# Minimum current of a symmetric ambipolar Schottky-barrier transistor

A transistor with metal source and drain contacts at midgap conducts by electrons at high gate voltage and by holes at low gate voltage. Between the two branches the current passes through a minimum. For equal electron and hole prefactors $I_0$, transparent contact barriers and ideal gate control, this minimum lies at $V_g=V_d/2$, and for $qV_d\gg kT$ it is

$$I_{\min}=2I_0\exp\!\left[-\frac{E_g-qV_d}{2kT}\right].$$

The derivation finds the two barriers, calculates the current over each, and minimises the sum.

## 1. Premises and conventions

Energies are electron energies, and $q>0$ is the elementary charge. The source is grounded and the drain is at $V_d>0$. With the source Fermi level as zero,

$$E_{F,s}=0,\qquad E_{F,d}=-qV_d .$$

Current is counted as positive when it flows from drain to source inside the channel. Electrons moving from source to drain and holes moving from drain to source both contribute positively.

The model rests on six premises.

1. **Midgap contacts.** At each metal interface the Fermi level of the metal lies in the middle of the semiconductor gap $E_g$. The contact barrier is $E_g/2$ for electrons and for holes.
2. **Ideal gate control.** The channel has a plateau whose midgap energy follows the gate one to one and does not depend on $V_d$. The gate voltage is counted from the flat-band symmetry point, the gate voltage at which the bands are flat throughout the device when $V_d=0$.
3. **Transparent barriers and ballistic channel.** Every mode that propagates on the channel plateau is transmitted with probability 1, even where its energy lies below the top of a contact barrier. Energies in the gap of the plateau carry no current.
4. **Symmetric bands.** The channel is two-dimensional. Its conduction and valence bands are parabolic and isotropic, with the same effective mass $m$ and the same total spin and valley degeneracy $g$.
5. **Nondegenerate injection.** The band edges of the plateau lie several $kT$ away from the Fermi level of the contact that injects the carriers. Boltzmann factors then replace Fermi functions. Section 6 derives a bound on the resulting error.
6. **No other current path.** Gate leakage, generation and recombination are set to zero.

## 2. The two injection barriers

At the flat-band symmetry point, premise 1 puts the channel midgap at the source Fermi level. Premise 2 then gives a plateau midgap energy of $-qV_g$, so the plateau band edges are

$$E_c=\frac{E_g}{2}-qV_g,\qquad E_v=-\frac{E_g}{2}-qV_g .$$

Electrons are injected mainly from the source, whose Fermi level is the higher one. Their barrier is

$$\phi_n=E_c-E_{F,s}=\frac{E_g}{2}-qV_g .$$

Holes are injected mainly from the drain, whose Fermi level is the lower one. Their barrier is

$$\phi_p=E_{F,d}-E_v=\frac{E_g}{2}+qV_g-qV_d .$$

The gate voltage cancels in the sum:

$$\phi_n+\phi_p=E_g-qV_d .$$

The gate can therefore raise one barrier only by lowering the other by the same amount. The drain voltage reduces the total that they share.

## 3. Current over one barrier

The Landauer formula gives the current of a ballistic conductor between two reservoirs. For the conduction band it reads

$$I_n=\frac{q}{h}\int_{E_c}^{\infty}M(E)\,[f_s(E)-f_d(E)]\,dE ,$$

where $f_s$ and $f_d$ are the Fermi functions of source and drain, and $M(E)$ is the number of propagating modes.

**Counting modes.** Let the channel have width $W$, large enough for the transverse wave numbers $k_y$ to be summed as a continuum. With periodic boundary conditions their spacing is $2\pi/W$. At an energy $\varepsilon=E-E_c$ above the band edge, modes with $|k_y|<k$ propagate, where $k=\sqrt{2m\varepsilon}/\hbar$. Hence

$$M=g\,\frac{2k}{2\pi/W}=\frac{gW}{\pi\hbar}\sqrt{2m\varepsilon}.$$

**Boltzmann factors.** By premise 5,

$$f_s\simeq e^{-(\phi_n+\varepsilon)/kT},\qquad f_d\simeq e^{-(\phi_n+\varepsilon+qV_d)/kT}.$$

Their difference is

$$f_s-f_d\simeq e^{-\phi_n/kT}\left(1-e^{-qV_d/kT}\right)e^{-\varepsilon/kT}.$$

**Integration.** Set $x=\varepsilon/kT$ and use $\int_0^\infty\sqrt{x}\,e^{-x}dx=\sqrt{\pi}/2$. Then

$$\frac{q}{h}\int_0^\infty M\,e^{-\varepsilon/kT}d\varepsilon
=\frac{q}{h}\,\frac{gW}{\pi\hbar}\,kT\sqrt{2mkT}\,\frac{\sqrt{\pi}}{2}.$$

With $h=2\pi\hbar$ this is the prefactor

$$I_0=WJ_0,\qquad J_0=\frac{g\,q\,kT\sqrt{2mkT}}{4\pi^{3/2}\hbar^2}.$$

The electron current is therefore

$$I_n=I_0\,e^{-\phi_n/kT}\left(1-e^{-qV_d/kT}\right).$$

**Holes.** In the valence band, write $E=E_v-\varepsilon$. The occupation difference can be expressed by empty states:

$$f_s-f_d=(1-f_d)-(1-f_s).$$

The probability of an empty state at the drain is

$$1-f_d=\frac{1}{1+e^{(E_{F,d}-E)/kT}}=\frac{1}{1+e^{(\phi_p+\varepsilon)/kT}} .$$

At the source the same expression holds with $\phi_p+qV_d$ in place of $\phi_p$. The integral thus has the form already solved. By premise 4 the mode count is also the same, so

$$I_p=I_0\,e^{-\phi_p/kT}\left(1-e^{-qV_d/kT}\right).$$

The equality of the two prefactors follows from equal masses, equal degeneracies and equal transmission.

## 4. The sum and its minimum

Insert the barriers and add the currents:

$$I=I_0\left(1-e^{-qV_d/kT}\right)\left[e^{-(E_g/2-qV_g)/kT}+e^{-(E_g/2+qV_g-qV_d)/kT}\right].$$

Take out the factor that belongs to the mean barrier, $(\phi_n+\phi_p)/2=(E_g-qV_d)/2$. The remaining exponents are $\pm q(V_g-V_d/2)/kT$, so

$$I(V_g)=2I_0\left(1-e^{-qV_d/kT}\right)e^{-(E_g-qV_d)/2kT}\cosh\frac{q(V_g-V_d/2)}{kT}.$$

The hyperbolic cosine has its single minimum, with the value 1, where its argument vanishes. This gives

$$V_g^{*}=\frac{V_d}{2},\qquad
I_{\min}=2I_0\left(1-e^{-qV_d/kT}\right)\exp\!\left[-\frac{E_g-qV_d}{2kT}\right].$$

For $qV_d\gg kT$ the bracket tends to 1, and the formula stated at the start follows.

The product of the two currents offers a second route. Since $\phi_n+\phi_p$ is fixed, $I_nI_p$ does not depend on $V_g$. The inequality between arithmetic and geometric means gives $I_n+I_p\ge2\sqrt{I_nI_p}$, with equality for $I_n=I_p$. At the minimum, electrons and holes thus carry half of the current each, and both barriers equal $(E_g-qV_d)/2$.

## 5. What the result says

**Small drain voltage.** The identity $(1-e^{-w})e^{w/2}=2\sinh(w/2)$ with $w=qV_d/kT$ turns the minimum into

$$I_{\min}=4I_0\,e^{-E_g/2kT}\sinh\frac{qV_d}{2kT}.$$

This form vanishes at $V_d=0$, as equilibrium requires. The short formula without the bracket would leave $2I_0e^{-E_g/2kT}$ there, which is why it needs $qV_d\gg kT$.

**Sensitivity to drain voltage.** Differentiation gives

$$\frac{d\ln I_{\min}}{dV_d}=\frac{q}{2kT}\coth\frac{qV_d}{2kT}.$$

For $qV_d\gg kT$ the hyperbolic cotangent tends to 1. The minimum current then grows by a factor of ten for each increase of $V_d$ by $2(kT/q)\ln 10$.

**Leakage at zero gate voltage.** At fixed $V_g=0$ the device does not sit at its minimum once a drain voltage is applied. The cosine factor gives

$$\frac{I(V_g=0)}{I_{\min}}=\cosh\frac{qV_d}{2kT}.$$

Premise 5 must also hold at this gate voltage. There the hole barrier is $E_g/2-qV_d$, so that difference has to be several $kT$.

**Role of transparency.** At the minimum the plateau barrier $(E_g-qV_d)/2$ is lower than the contact barrier $E_g/2$ by $qV_d/2$. Carriers with energies between these two levels reach the channel by tunnelling through the contact barrier.

For comparison, replace premise 3 by opaque contact barriers: a mode is transmitted if it propagates everywhere along the channel, and otherwise it is blocked. Let the band edges run monotonically from each contact to the plateau, and let $0\le V_g\le V_d$. The highest conduction-band edge is then the one at the source contact, and the lowest valence-band edge is the one at the drain contact. Both barriers equal $E_g/2$, and the integral of section 3 gives

$$I_{\text{opaque}}=2I_0\left(1-e^{-qV_d/kT}\right)e^{-E_g/2kT}.$$

Hence $I_{\min}/I_{\text{opaque}}=e^{qV_d/2kT}$. Transparency of the contact barriers thus raises the current at $V_g=V_d/2$ by this factor.

**Unequal prefactors.** Let the prefactors be $I_{0n}$ and $I_{0p}$, both independent of $V_g$. With $y=q(V_g-V_d/2)/kT$, the part of the current that depends on the gate is $I_{0n}e^{y}+I_{0p}e^{-y}$. Its derivative vanishes at $e^{2y}=I_{0p}/I_{0n}$, and its second derivative is positive. The minimum moves to

$$V_g^{*}=\frac{V_d}{2}+\frac{kT}{2q}\ln\frac{I_{0p}}{I_{0n}},$$

and $I_0$ in the formula for $I_{\min}$ is replaced by $\sqrt{I_{0n}I_{0p}}$. A weaker hole branch shifts the minimum to lower gate voltage.

## 6. The nondegenerate margin

The error of the Boltzmann factors can be bounded. For a reduced energy $u$ above the Fermi level,

$$e^{-u}-\frac{1}{1+e^{u}}=\frac{e^{-u}}{1+e^{u}}\equiv r(u).$$

The function $r$ is positive, decreases with $u$, and is smaller than $e^{-2u}$. The current contains the difference of two occupations, at $u$ and at $u+w$. The Boltzmann form overestimates this difference by $r(u)-r(u+w)$, which lies between 0 and $e^{-2u}$.

Now set $u=x+\eta$, where $\eta=\phi/kT$ is the reduced barrier of the carrier in question. Weighting with the mode count gives

$$\frac{2}{\sqrt{\pi}}\int_0^\infty\sqrt{x}\,e^{-2(x+\eta)}dx=\frac{e^{-2\eta}}{2\sqrt{2}} .$$

In the same normalisation the Boltzmann current is $e^{-\eta}(1-e^{-w})$. The relative overestimate $\delta$ of each carrier's current therefore obeys

$$0<\delta<\frac{e^{-\eta}}{2\sqrt{2}\,(1-e^{-w})}.$$

At $V_g=V_d/2$ both carriers have $\eta=(E_g-qV_d)/2kT$, so the bound applies to the total current as well. The condition $qV_d<E_g$ makes this barrier positive. For $qV_d\ge kT$ the bound is smaller than $e^{-\eta}$, so a barrier of several $kT$ makes it small.

## 7. Drain voltage for a given current floor

Let $J_t$ be the largest minimum current per width that a design accepts. Setting $I_{\min}/W=J_t$ in the hyperbolic-sine form and solving for the drain voltage gives

$$V_{d,\max}=\frac{2kT}{q}\,\operatorname{arsinh}\!\left[\frac{J_t}{4J_0}\,e^{E_g/2kT}\right].$$

If the argument is large, $\operatorname{arsinh}z$ approaches $\ln 2z$, and

$$V_{d,\max}\simeq\frac{E_g}{q}-\frac{2kT}{q}\ln\frac{2J_0}{J_t}.$$

The gap sets the voltage scale, while the prefactor enters through a logarithm.

## 8. Numerical illustration: a model of monolayer WSe₂

Consider a model of a monolayer WSe₂ transistor with balanced electron and hole injection at 300 K and $V_d$ = 0.6 V. The channel parameters are assumed: a gap of 1.6 eV, an effective mass of 0.4 free-electron masses in both bands, and a total degeneracy $g$ = 2 in both bands. The results belong to this model. Currents are given per channel width, with 1 A/m = 1 µA/µm.

**Prefactor.** The formula of section 3 gives $J_0$ = 294 A/m.

**Barriers.** The minimum lies at $V_g$ = 0.300 V. There each carrier meets a plateau barrier of 0.500 eV, or 19.3 in units of $kT$. The contact barrier is 0.800 eV.

**Minimum current.** The result is

$J_{\min}=I_{\min}/W$ = 2.35 × 10⁻⁶ A/m.

**Conditions.** The drain voltage corresponds to $qV_d/kT$ = 23.2, so the term $e^{-qV_d/kT}$ dropped in the short formula is 8.3 × 10⁻¹¹. The bound of section 6 on the relative error of the Boltzmann factors is 1.4 × 10⁻⁹.

The consequences for this model are collected below.

| Quantity | Value |
|---|---|
| Increase of $V_d$ that raises $J_{\min}$ tenfold | 0.119 V |
| Current per width at $V_g=0$ | 0.129 A/m |
| Ratio of that current to $J_{\min}$ | 5.48 × 10⁴ |
| Ratio of $J_{\min}$ to the opaque-barrier current | 1.10 × 10⁵ |

At $V_g=0$ the hole barrier is 0.200 eV, which is more than five times $kT$, so the nondegenerate formula applies to that entry too.

The current per width $I/W$ is plotted against the gate voltage for three drain voltages, at 300 K and with the gap of 1.6 eV, the mass and the degeneracy of the model held fixed. As $V_d$ rises, the minimum moves to higher gate voltage and to higher current. At high gate voltage the curves merge, because the electron barrier does not depend on $V_d$.

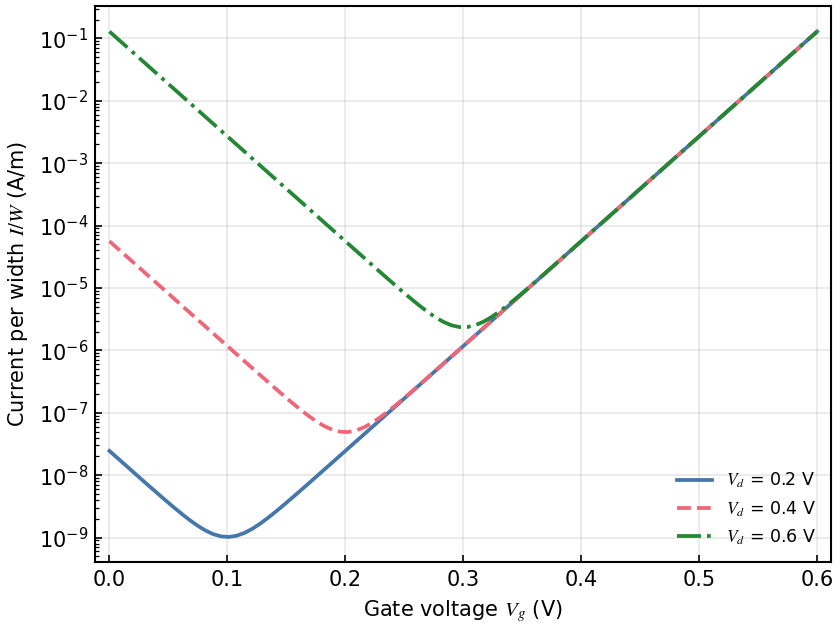

Finally, let the design accept a floor of $J_t$ = 0.0001 A/m. Section 7 then gives a largest drain voltage of 0.794 V. At this voltage the gate bias of the minimum is 0.397 V, and each plateau barrier is 0.403 eV.